\section*{Lamellae at a sharp bend: how the corner responds to a change}

A guide pattern turns a set of parallel block copolymer lines through an angle $\phi$ at a sharp corner. The lines keep their pitch in the two straight arms, but they are further apart where they turn. This page derives the extra spacing and its energy, and then asks how both respond when one condition is changed.

The model system is a symmetric diblock copolymer melt of the PS-b-PMMA kind. Its lamellae stand upright and form lines of width 25 nm with spaces of equal width, so the natural period is $L_0=50$ nm. The bend angle is $\phi=45^\circ$.

\subsection*{Conventions and premises}

\begin{itemize}
\item The angle $\phi$ is the change of direction of a line: $\phi=0$ means a straight line. We write $\theta=\phi/2$.
\item The \emph{bisector} is the straight line through the vertices of all the bent lines. It halves the interior angle $\pi-\phi$.
\item The pitch $p$ is the spacing of the guided lines in an arm, measured at right angles to them. The guide is \emph{matched} if $p=L_0$.
\item The guide holds every line in place, in the arms and at the corner.
\item A chain at the corner is treated as if it belonged to a flat lamella whose period is the spacing along the bisector. This premise turns the geometry into an energy estimate.
\end{itemize}

\subsection*{Spacing along the bisector}

Put the $y$ axis on the bisector. Line number $n$ is then
\begin{equation}
y_n(x)=nD-|x|\tan\theta ,
\label{eq:lines}
\end{equation}
where $D$ is the spacing along the bisector. On one side of the corner neighbouring lines are parallel and a distance $D$ apart in the $y$ direction. Their common normal makes the angle $\theta$ with the $y$ axis, so their normal distance is $D\cos\theta$. This distance is the pitch $p$, and therefore
\begin{equation}
D=\frac{p}{\cos\theta},\qquad
\lambda\equiv\frac{D}{L_0}=\frac{p}{L_0\cos\theta}.
\label{eq:spacing}
\end{equation}
For a matched guide $\lambda=1/\cos(\phi/2)$. In the arms the corresponding ratio is $\lambda_{\mathrm{arm}}=p/L_0$.

\subsection*{Energy of a chain}

In the strong-segregation estimate a chain of $N$ segments in a lamella of period $D$ has the energy
\begin{equation}
f(D)=\frac{A D^2}{N}+\frac{B N}{D}.
\label{eq:energy}
\end{equation}
The first term is the stretching energy of a Gaussian chain whose extension is proportional to $D$. The second is the interfacial energy. One period contains two interfaces, and the melt is incompressible, so each chain owns an interfacial area $2Nv/D$, where $v$ is the segment volume. With interfacial tension $\gamma$ this gives $B=2\gamma v$. Both $A$ and $B$ are independent of $N$ and $D$.

Setting $f'(D)=0$ gives the natural period,
\begin{equation}
L_0=\left(\frac{B N^2}{2A}\right)^{1/3}\propto N^{2/3}.
\label{eq:period}
\end{equation}
At this period the interfacial term is twice the stretching term. Dividing by $f(L_0)$ leaves a function of $\lambda$ alone:
\begin{equation}
\frac{f(\lambda L_0)}{f(L_0)}=\frac{1}{3}\left(\lambda^2+\frac{2}{\lambda}\right).
\label{eq:ratio}
\end{equation}
The relative excess over the bulk value is
\begin{equation}
\varepsilon(\lambda)=\frac{f(\lambda L_0)}{f(L_0)}-1
=\frac{(\lambda-1)^2(\lambda+2)}{3\lambda}.
\label{eq:excess}
\end{equation}
It is zero at $\lambda=1$ and positive for every other positive $\lambda$: dilation and compression both cost energy.

For a matched guide, expansion in $\theta$ (in radians) gives
\begin{equation}
\lambda-1=\frac{\theta^2}{2}+\frac{5\theta^4}{24}+\dots,\qquad
\varepsilon=\frac{\theta^4}{4}+\frac{\theta^6}{8}+\dots
\label{eq:series}
\end{equation}
These leading powers are used in Changes 1 and 2.

\subsection*{The base case}

For $\phi=45^\circ$ and a matched guide, $\lambda=1.082$. The spacing along the bisector is $D=54.1$ nm, which is 4.12 nm more than the natural period. The corner chain has 1.0064 times the bulk energy, an excess of 0.644\,\%. The arms have no excess.

\subsection*{The question}

Starting each time from the base case, what happens to the spacing and to the chain energy at the corner if

\begin{enumerate}
\item the bend angle is raised to $90^\circ$;
\item the bend is split into two corners of half the angle;
\item polymer and guide are both scaled down to a line width of 12 nm;
\item the guide pitch is narrowed to 48 nm, with the same polymer;
\item the chains are made longer by a factor 1.1, or by a factor 1.3, on the same guide?
\end{enumerate}

Decide on the sign first, then estimate the size, and then read the answer.

\subsection*{Change 1: a larger bend angle}

\textbf{Reasoning.} The cosine in \eqref{eq:spacing} falls as the angle grows, so the spacing and the energy both rise. The angle doubles. By the leading terms of \eqref{eq:series} the dilation $\lambda-1$ grows by $2^2=4$ and the excess energy by $2^4=16$. The next term is positive in both series and has a higher power of $\theta$, which pushes both factors up.

\textbf{Calculation.} The ratio becomes $\lambda=1.414$, and the spacing is 70.7 nm. The dilation has grown by a factor 5.03. The chain energy is 1.138 times the bulk value, an excess of 13.8\,\%, which is 21.4 times that of the base case.

\subsection*{Change 2: two corners instead of one}

\textbf{Reasoning.} Each corner now turns the lines through half the angle. The two bisectors are assumed not to cross within the pattern, so that each corner can be treated separately. The excess varies as $\theta^4$ to leading order, so a chain at one of the new corners has about $1/16$ of the old excess. There are two corners, and the sum of one chain at each is about $1/8$ of the old excess. The sign is therefore negative even after both corners are counted.

\textbf{Calculation.} At each corner $\lambda=1.020$ and the excess is 0.0379\,\%. This is 0.0588 of the base value, and the sum for the two corners is 0.118 of it. Both fractions lie below the leading-order estimates, because the $\theta^6$ term shrinks faster than the $\theta^4$ term.

The argument extends to $m$ equal corners. Each turns the lines through $\phi/m$, and the sum over the corners is
\begin{equation}
m\,\varepsilon\approx\frac{\theta^4}{4m^3}
\label{eq:many}
\end{equation}
to leading order, with $\theta$ still half of the full bend angle.

\subsection*{Change 3: a finer polymer on a matched finer guide}

\textbf{Reasoning.} The ratio $\lambda=1/\cos\theta$ contains no length. The relative dilation and the relative excess stay as they were. The extra spacing in nanometres shrinks in proportion to the period.

The absolute energy needs one more step. If the period is reduced by shortening the chains, with $A$ and $B$ fixed, then \eqref{eq:energy} and \eqref{eq:period} give
\begin{equation}
f(L_0)=\frac{3AL_0^2}{N}=3\sqrt{\frac{ABL_0}{2}} .
\label{eq:absolute}
\end{equation}
The bulk energy per chain varies as $\sqrt{L_0}$. At fixed $\varepsilon$ the absolute excess per chain varies in the same way, so it falls.

\textbf{Calculation.} The period is now 24 nm, and the extra spacing drops from 4.12 nm to 1.98 nm. The relative excess remains 0.644\,\%. The chain length is multiplied by 0.333, and the absolute excess per chain by 0.693.

\subsection*{Change 4: a narrower guide pitch}

\textbf{Reasoning.} The corner is dilated, so a smaller pitch brings it closer to the natural period and its energy falls. The arms were at their natural period, so they are now compressed and their energy rises. The slope
\begin{equation}
\frac{d\varepsilon}{d\lambda}=\frac{2}{3}\left(\lambda-\frac{1}{\lambda^2}\right)
\label{eq:slope}
\end{equation}
is positive at the corner and zero in the matched arms. For a small narrowing the gain per corner chain is thus of first order, and the loss per arm chain is of second order. The corner is fully relaxed when $p=L_0\cos\theta$.

\textbf{Calculation.} At the corner $\lambda=1.039$, and the excess falls from 0.644\,\% to 0.149\,\%. In the arms $\lambda_{\mathrm{arm}}=0.960$, and the excess rises from zero to 0.164\,\%. An arm chain now has more excess energy than a corner chain. Full relaxation of the corner would take a pitch of 46.2 nm.

Whether the change lowers the total depends on how many chains sit at the corner. Let their fraction be $q$, and let all other chains belong to the arms. The mean excess falls if
\begin{equation}
q\,\varepsilon_{\mathrm{old}}>q\,\varepsilon_{\mathrm{corner}}+(1-q)\,\varepsilon_{\mathrm{arm}} .
\label{eq:balance}
\end{equation}
For the numbers above this requires $q>0.249$. With a smaller fraction, the matched guide has the lower mean energy.

\subsection*{Change 5: longer chains on the same guide}

\textbf{Reasoning.} Let $r$ be the factor by which $N$ grows. By \eqref{eq:period} the natural period grows by $r^{2/3}$, while the guide keeps its old pitch. Hence
\begin{equation}
\lambda=\frac{r^{-2/3}}{\cos\theta},\qquad \lambda_{\mathrm{arm}}=r^{-2/3}.
\label{eq:longer}
\end{equation}
This acts like a narrower pitch: the corner relaxes and the arms are compressed. The corner reaches its natural period at $r=(\cos\theta)^{-3/2}=1.13$. The smaller of the two changes stays below this value, so the corner excess falls. The larger one passes it, so the corner ends up compressed and its excess is rising again. Each excess is taken relative to the bulk energy of the new chain.

\textbf{Calculation.} For $r=1.1$ the natural period is 53.3 nm and the corner has $\lambda=1.016$. Its excess is 0.0246\,\%, lower than in the base case. For $r=1.3$ the natural period is 59.6 nm and $\lambda=0.9087$. The excess is 0.889\,\%, higher than in the base case. The same kind of change has thus produced both signs.

How much longer can the chains become before the corner excess is back at its old value? The relative excess at the corner and in the arms is plotted against $r$, with the bend angle held at $45^\circ$ and the guide pitch at 50 nm. The corner curve falls to zero at $r=1.13$ and regains its base value at $r=1.27$, while the excess in the arms rises throughout.

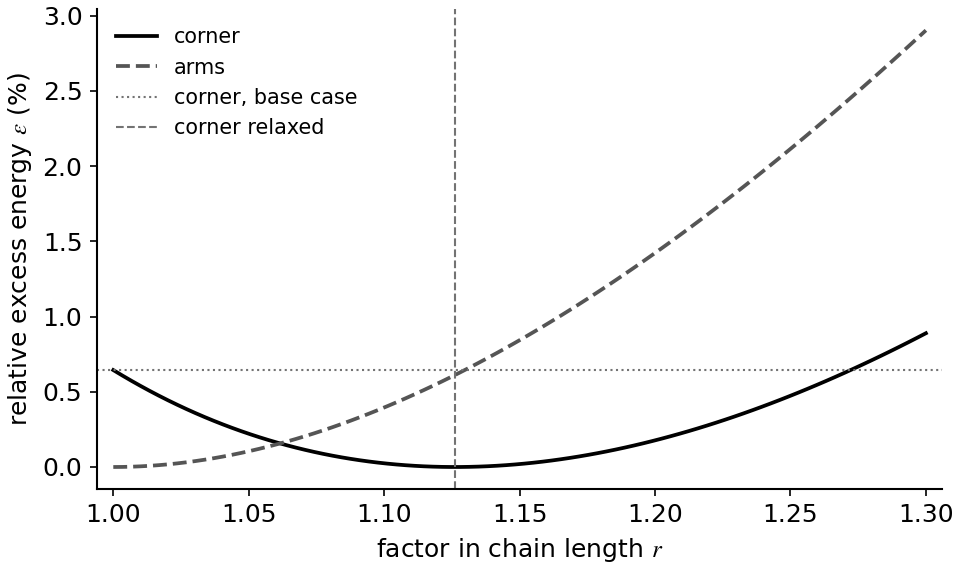

\subsection*{Summary}

\begin{tabular}{lccc}
\hline
Case & $\lambda$ at corner & $\varepsilon$ at corner (\%) & $\varepsilon$ in arms (\%)\\
\hline
Base case & 1.082 & 0.644 & 0\\
1: larger angle & 1.414 & 13.8 & 0\\
2: two corners, each & 1.020 & 0.0379 & 0\\
3: finer polymer and guide & 1.082 & 0.644 & 0\\
4: narrower pitch & 1.039 & 0.149 & 0.164\\
5: chains longer by 1.1 & 1.016 & 0.0246 & 0.396\\
5: chains longer by 1.3 & 0.9087 & 0.889 & 2.90\\
\hline
\end{tabular}

\medskip

In all five cases the relative excess at the corner is determined by $\lambda=p/(L_0\cos\theta)$. A change that moves $\lambda$ towards 1 without crossing it lowers the relative excess at the corner, and a change that moves it away raises the excess. If $\lambda$ crosses 1, the two values of $\varepsilon$ have to be compared.